# Appendix: Variance rule for depth of focus with a real pupil filter

Near focus, for a given wavelength and numerical aperture, the quadratic change of a pinhole's relative axial intensity with defocus is set by the variance of the squared pupil radius weighted by the filter amplitude. This appendix derives the rule, bounds its remainder, determines what the sign of the filter implies for the variance, and evaluates the result for a clear pupil at the i-line.

## 1. Premises and conventions

1. Light of vacuum wavelength $\lambda$ forms the image in a medium of refractive index 1. The wavenumber is $k=2\pi/\lambda$, and the field is treated as a scalar with time factor $e^{-i\omega t'}$, where $t'$ denotes time.
2. The object is a pinhole on the optical axis, small enough to fill the entrance pupil with uniform amplitude and phase.
3. The lens is free of aberrations. All plane waves that leave the pupil are in phase at the focal point, $z=0$. The coordinate $z$ is the axial distance of the observation point from there.
4. The normalized pupil radius is $\rho=\sin\theta/\mathrm{NA}$, with $0\le\rho\le1$, where $\theta$ is the angle between a plane wave and the axis. The numerical aperture satisfies $0<\mathrm{NA}<1$.
5. The filter is real, bounded and radial. It is written $T(t)$ with $t=\rho^2$, and it contains every amplitude factor per unit area of the normalized pupil. A clear pupil means $T=1$.
6. The filter has a nonzero mean, $M_0=\int_0^1T\,dt\neq0$.
7. The defocus phase is taken to second order in $\sin\theta$. Section 8 replaces this premise by the full square root.

Averages under the weight $T$ are defined by

$$\langle f\rangle=\frac{1}{M_0}\int_0^1 f(t)\,T(t)\,dt .$$

Since $T$ may change sign, this is a normalized linear functional and need not be a probability average. In particular, $\langle f\rangle$ can be negative for a positive function $f$.

## 2. The axial amplitude

Let $(\xi,\eta)$ be Cartesian coordinates in the normalized pupil, so that $\rho^2=\xi^2+\eta^2$. A plane wave at angle $\theta$ acquires the phase $kz\cos\theta$ at the axial point $z$. Summing the plane waves gives

$$U(z)=C\iint_{\rho\le1}T\,e^{ikz\cos\theta}\,d\xi\,d\eta ,$$

with a constant $C\neq0$. The integrand does not depend on the azimuth. The area element integrated over azimuth is $2\pi\rho\,d\rho=\pi\,dt$, because $dt=2\rho\,d\rho$. Therefore

$$U(z)=\pi C\int_0^1T(t)\,e^{ikz\cos\theta}\,dt,\qquad \cos\theta=\sqrt{1-\mathrm{NA}^2t}.$$

The variable $t$ thus gives equal pupil areas equal weight.

To second order in $\sin\theta$, premise 7 gives $\cos\theta=1-\mathrm{NA}^2t/2$. The phase $kz$ is common to all waves and leaves the intensity unchanged. The remaining phase is $-\varphi t$, where

$$\varphi=\frac{k\,\mathrm{NA}^2z}{2}=\frac{\pi\,\mathrm{NA}^2z}{\lambda}.$$

The axial amplitude is then

$$U(z)=\pi C\,e^{ikz}\int_0^1T(t)\,e^{-i\varphi t}\,dt .$$

At $z=0$ it equals $\pi CM_0$. Premise 6 makes this nonzero, so division by the focal intensity $I(0)=|U(0)|^2$ is allowed.

## 3. The intensity as a double integral

Multiply the amplitude by its complex conjugate, and use $s$ as the integration variable in the second factor. Since $T$ is real,

$$\frac{I(z)}{I(0)}=\frac{1}{M_0^2}\int_0^1\!\!\int_0^1T(t)\,T(s)\,e^{-i\varphi(t-s)}\,dt\,ds .$$

Exchanging $t$ and $s$ leaves the product $T(t)T(s)$ unchanged and reverses the sign of $\sin[\varphi(t-s)]$. The sine part therefore integrates to zero, which leaves

$$\frac{I(z)}{I(0)}=\frac{1}{M_0^2}\int_0^1\!\!\int_0^1T(t)\,T(s)\cos[\varphi(t-s)]\,dt\,ds .$$

The intensity is even in $z$, so its expansion about focus contains no odd powers.

This step shows where the reality of the filter enters. For a complex filter the product would be $T(t)T^*(s)$. With $M_1=\int_0^1tT\,dt$, the linear term of the double integral, before division by $|M_0|^2$, would be

$$-i\varphi\,(M_1M_0^*-M_0M_1^*)=2\varphi\,\operatorname{Im}(M_1M_0^*).$$

For real $T$ both moments are real and this term vanishes.

## 4. Expansion and remainder

For every real $x$, Taylor's theorem for the cosine gives

$$\left|\cos x-1+\frac{x^2}{2}\right|\le\frac{x^4}{24}.$$

Insert $x=\varphi(t-s)$ into the double integral. The constant term gives $M_0^2/M_0^2=1$. The quadratic term gives $-\varphi^2V$, with

$$V=\frac{1}{2M_0^2}\int_0^1\!\!\int_0^1T(t)\,T(s)\,(t-s)^2\,dt\,ds .$$

Let $R$ denote what remains. Since $|t-s|\le1$ on the unit square,

$$|R|\le\frac{\varphi^4}{24}\left(\frac{\int_0^1|T|\,dt}{|M_0|}\right)^2 .$$

The bracket is finite because $T$ is bounded and $M_0\ne0$. For a fixed filter, wavelength and aperture, $R$ is therefore of order $z^4$.

It remains to identify $V$. Expand $(t-s)^2=t^2-2ts+s^2$ and integrate term by term. The first and last terms each contribute $\langle t^2\rangle$ after division by $M_0^2$, and the middle term contributes $-2\langle t\rangle^2$. With the prefactor $1/2$,

$$V=\langle t^2\rangle-\langle t\rangle^2 .$$

This proves the variance rule:

$$\boxed{\frac{I(z)}{I(0)}=1-\left(\frac{\pi\,\mathrm{NA}^2z}{\lambda}\right)^2V+O(z^4)}$$

Multiplying $T$ by a nonzero real constant changes neither the averages nor $V$. The rule describes the relative shape of the axial intensity, while the focal intensity itself is proportional to $M_0^2$.

### The fourth-order term

A filter with $V=0$ requires the next coefficient. The term $x^4/24$ of the cosine series contributes $\varphi^4Q$, where

$$Q=\frac{1}{24M_0^2}\int_0^1\!\!\int_0^1T(t)\,T(s)\,(t-s)^4\,dt\,ds .$$

Define $\mu_n=\langle(t-\langle t\rangle)^n\rangle$, so that $\mu_1=0$ and $\mu_2=V$. Writing $t-s$ as the difference of the two centered variables and expanding its fourth power gives $2\mu_4+6\mu_2^2$, since the terms with a factor $\mu_1$ vanish. Hence

$$Q=\frac{\mu_4}{12}+\frac{V^2}{4}.$$

The next term is of order $\varphi^6$.

## 5. The clear pupil

For $T=1$, the moments are $\langle t\rangle=1/2$ and $\langle t^2\rangle=1/3$. Thus

$$V=\frac13-\frac14=\frac1{12}.$$

The integral for the amplitude can also be done in closed form. Its squared modulus is

$$\frac{I(z)}{I(0)}=\frac{2-2\cos\varphi}{\varphi^2}=\left[\frac{\sin(\varphi/2)}{\varphi/2}\right]^2
=1-\frac{\varphi^2}{12}+\frac{\varphi^4}{360}+O(\varphi^6).$$

The quadratic coefficient agrees with the variance. The quartic one agrees with $Q$: for a uniform weight $\mu_4=1/80$, so $Q=1/960+1/576=1/360$.

## 6. What the sign of the filter implies

Suppose that $T$ has one sign throughout the pupil, apart from regions where it is zero. Since the overall sign drops out, take $T\ge0$. With $\bar t=\langle t\rangle$,

$$V=\frac{1}{M_0}\int_0^1T(t)\,(t-\bar t)^2\,dt\ge0 .$$

Equality would require the nonnegative integrand to vanish almost everywhere. The factor $(t-\bar t)^2$ vanishes at a single point, so $T$ itself would have to vanish almost everywhere. That gives $M_0=0$, against premise 6. Therefore $V>0$ for every filter of one sign.

It follows that $V=0$ requires regions of opposite sign, each of nonzero area. The same holds for $V<0$. The converse is not implied: a sign change permits a vanishing variance but does not enforce it.

A one-signed filter can still make $V$ as small as desired. Take $T=1$ on the ring $t_0\le t\le t_0+w$ and zero elsewhere, with the ring inside the pupil. The weight is uniform over a width $w$, so

$$V=\frac{w^2}{12},\qquad \frac{I_{\rm ring}(0)}{I_{\rm clear}(0)}=w^2 .$$

The variance tends to zero with $w$, and the focal intensity tends to zero in the same proportion.

One-signed filters also obey a bound at every defocus. Since $\cos x\ge1-x^2/2$ for all real $x$ and $T(t)T(s)\ge0$, the double integral gives

$$\frac{I(z)}{I(0)}\ge1-\varphi^2V .$$

For a permitted fractional loss $\delta$, with $0<\delta<1$, the relative intensity therefore stays at or above $1-\delta$ throughout $|z|\le z_\delta$, where

$$z_\delta=\frac{\lambda}{\pi\,\mathrm{NA}^2}\sqrt{\frac{\delta}{V}} .$$

The proof of this bound uses the sign of $T(t)T(s)$ and does not carry over to filters that change sign.

## 7. Two filters that change sign

**Negative variance.** Let $T=1-3t/2$, which changes sign at $t=2/3$. Its moments are

$$\int_0^1T\,dt=\frac14,\qquad\int_0^1tT\,dt=0,\qquad\int_0^1t^2T\,dt=-\frac1{24}.$$

Hence $V=-1/6$, and the relative intensity begins as $1+\varphi^2/6$. The focal point is a local minimum of the axial intensity.

**Zero variance.** Let $u=t-1/2$, and consider a filter of unit modulus,

$$T=\begin{cases}+1,&|u|<a,\\-1,&a<|u|\le1/2,\end{cases}\qquad 0<a<\tfrac12 .$$

The filter is symmetric in $u$, so $\langle u\rangle=0$ when $M_0\neq0$. Its mean and second moment are

$$M_0=4a-1,\qquad \int_{-1/2}^{1/2}u^2T\,du=\frac{4a^3}{3}-\frac1{12}.$$

The second moment vanishes for $a^3=1/16$, or $a=16^{-1/3}$. Then $a=$ 0.397, the mean is nonzero, and $V=0$. The sign changes lie at the normalized radii $\rho=$ 0.321 and $\rho=$ 0.947.

The first change of intensity is now of fourth order. The fourth moment is $\mu_4=(4a^5/5-1/80)/M_0$. Substituting $a^5=a^2/16$ and $Q=\mu_4/12$ gives

$$\frac{I(z)}{I(0)}=1-\frac{1-4a^2}{960\,(4a-1)}\,\varphi^4+O(\varphi^6).$$

Since $1/4<a<1/2$, the coefficient multiplying $-\varphi^4$ is positive, and the focal point is a local maximum. The focal intensity relative to the clear pupil is $M_0^2=$ 0.345. This filter trades focal intensity for a vanishing quadratic term.

The clear pupil is compared with the two sign-changing filters, the second with $a=16^{-1/3}$, by plotting the axial intensity of the quadratic-phase model against $\varphi$, each curve relative to its own focal value. Away from focus the intensity falls for the clear pupil and rises for $T=1-3t/2$, while for the filter with $V=0$ it stays nearly flat around focus and then falls slowly.

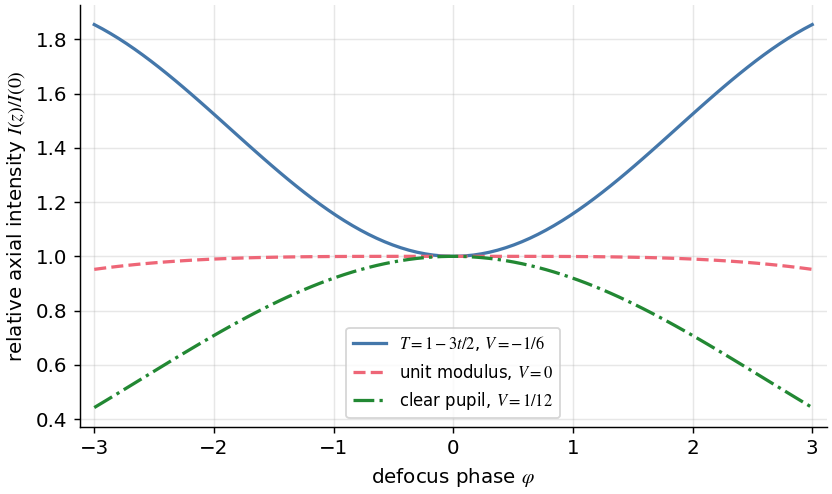

## 8. The square-root defocus phase

Premise 7 can be removed without changing the structure of the proof. Define

$$h(t)=\frac{2}{\mathrm{NA}^2}\left(1-\sqrt{1-\mathrm{NA}^2t}\right).$$

Apart from the common phase $kz$, the phase of each plane wave is then $-\varphi h(t)$, with $\varphi$ as defined before. Sections 3 and 4 apply with $t-s$ replaced by $h(t)-h(s)$ in the cosine, and with the finite range of $h$ in the remainder bound. The result is

$$\frac{I(z)}{I(0)}=1-\varphi^2V_h+O(z^4),\qquad V_h=\langle h^2\rangle-\langle h\rangle^2 .$$

The derivative $h'(t)=(1-\mathrm{NA}^2t)^{-1/2}$ lies between 1 and $(1-\mathrm{NA}^2)^{-1/2}$. Integrating it between $s$ and $t$ gives

$$|t-s|\le|h(t)-h(s)|\le\frac{|t-s|}{\sqrt{1-\mathrm{NA}^2}} .$$

For a filter of one sign, squaring these inequalities and inserting them into the double integral for the variance yields

$$V\le V_h\le\frac{V}{1-\mathrm{NA}^2}.$$

The lower bound on the relative intensity in Section 6 also holds with $V$ replaced by $V_h$.

For the clear pupil, $\langle\cos^2\theta\rangle=1-\mathrm{NA}^2/2$. Direct integration of the square root gives

$$\langle\cos\theta\rangle=\frac{2\left[1-(1-\mathrm{NA}^2)^{3/2}\right]}{3\,\mathrm{NA}^2}.$$

Since $h=2(1-\cos\theta)/\mathrm{NA}^2$, its variance is

$$V_h=\frac{4}{\mathrm{NA}^4}\left[1-\frac{\mathrm{NA}^2}{2}-\langle\cos\theta\rangle^2\right].$$

## 9. Numerical illustration: clear pupil at the i-line

Take $\mathrm{NA}=$ 0.50 and an assumed i-line wavelength of 365 nm. Let the permitted loss of axial intensity be 10 %. The defocus that makes $\varphi=1$ is

$$z_1=\frac{\lambda}{\pi\,\mathrm{NA}^2},$$

which equals 465 nm. With $V=1/12$, the variance rule gives

$$z_\delta=z_1\sqrt{12\,\delta},$$

or 509 nm on each side of focus. The full range is 1020 nm.

The closed form of Section 5 tests this value within the same quadratic-phase model. At $z_\delta$ it gives a relative intensity of 0.9039, above the permitted minimum of 0.90. Solving the closed form for the permitted loss gives 520 nm on each side. The variance rule thus yields the smaller range, as the lower bound of Section 6 requires.

With the square-root phase, the clear-pupil variance becomes $V_h=$ 0.09556, compared with $V=$ 0.08333. The corresponding range is $z_1\sqrt{\delta/V_h}$, or 475 nm on each side of focus. Direct integration with the square-root phase gives a relative intensity of 0.9039 at that distance, which again meets the permitted minimum. For this scalar model, the full range guaranteed by the variance bound is therefore 951 nm.